# Your last dot has gained a level, not a second filled subband

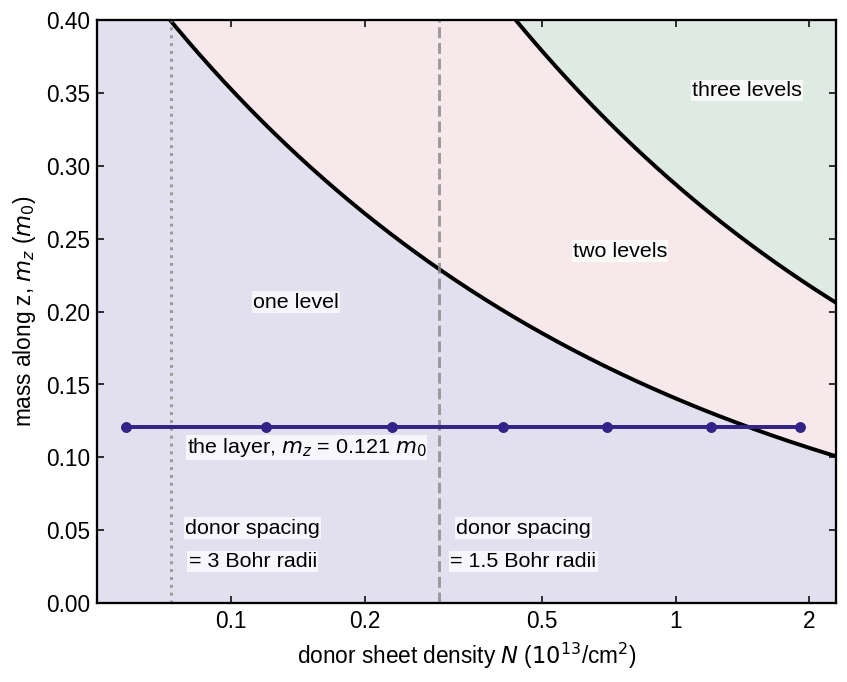

The coloured regions count levels the well can *bind*. You read them as levels that hold electrons. Follow your layer along the blue line as donors are added, and the two counts separate.

## From left to right

The first dot lies left of the dotted line. Donors there are so far apart that electrons stay on single donors, so the "one level" of a smooth sheet isn't a real subband yet. Up to the dashed line the uniform sheet remains a crude picture.

Further right, the Thomas–Fermi well deepens as $N^{4/5}$, where $N$ is the donor sheet density, but narrows as $N^{-1/5}$. Binding depends on mass × depth × width², which at fixed mass grows only as $N^{4/5-2/5}=N^{2/5}$. That is why the blue line runs so far before it meets the lower black curve. Read the density at that crossing: there, a second level just becomes bound.

The third is much further off. At $N=10^{13}$/cm², the black curves stand at about 0.14 and 0.29 $m_0$, a ratio near 2.1. Making up that factor by doping alone takes $2.1^{5/2}\approx 6$ times your crossing density, well off the axis.

## Who occupies the new level?

Nobody, at zero temperature. At the last dot, $N=1.9\times10^{13}$/cm², the calculated lowest level lies 41 meV below the rim of the well. Its four valleys, with in-plane mass 0.303 $m_0$, offer $5.06\times10^{14}$ states per eV and cm², spin included. Housing all the electrons therefore takes

$$\frac{1.9\times10^{13}}{5.06\times10^{14}}\ \text{eV}\approx 38\ \text{meV}.$$

The Fermi level ends up about 3 meV below the rim. The second level, only just bound, sits above it and stays empty.

I wouldn't trust the exact crossing density: a Thomas–Fermi well is itself crude with so few subbands. But to predict a second filled subband, compare that level with the Fermi level, not with the rim.

A run of the calculation behind this needed 0.19 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
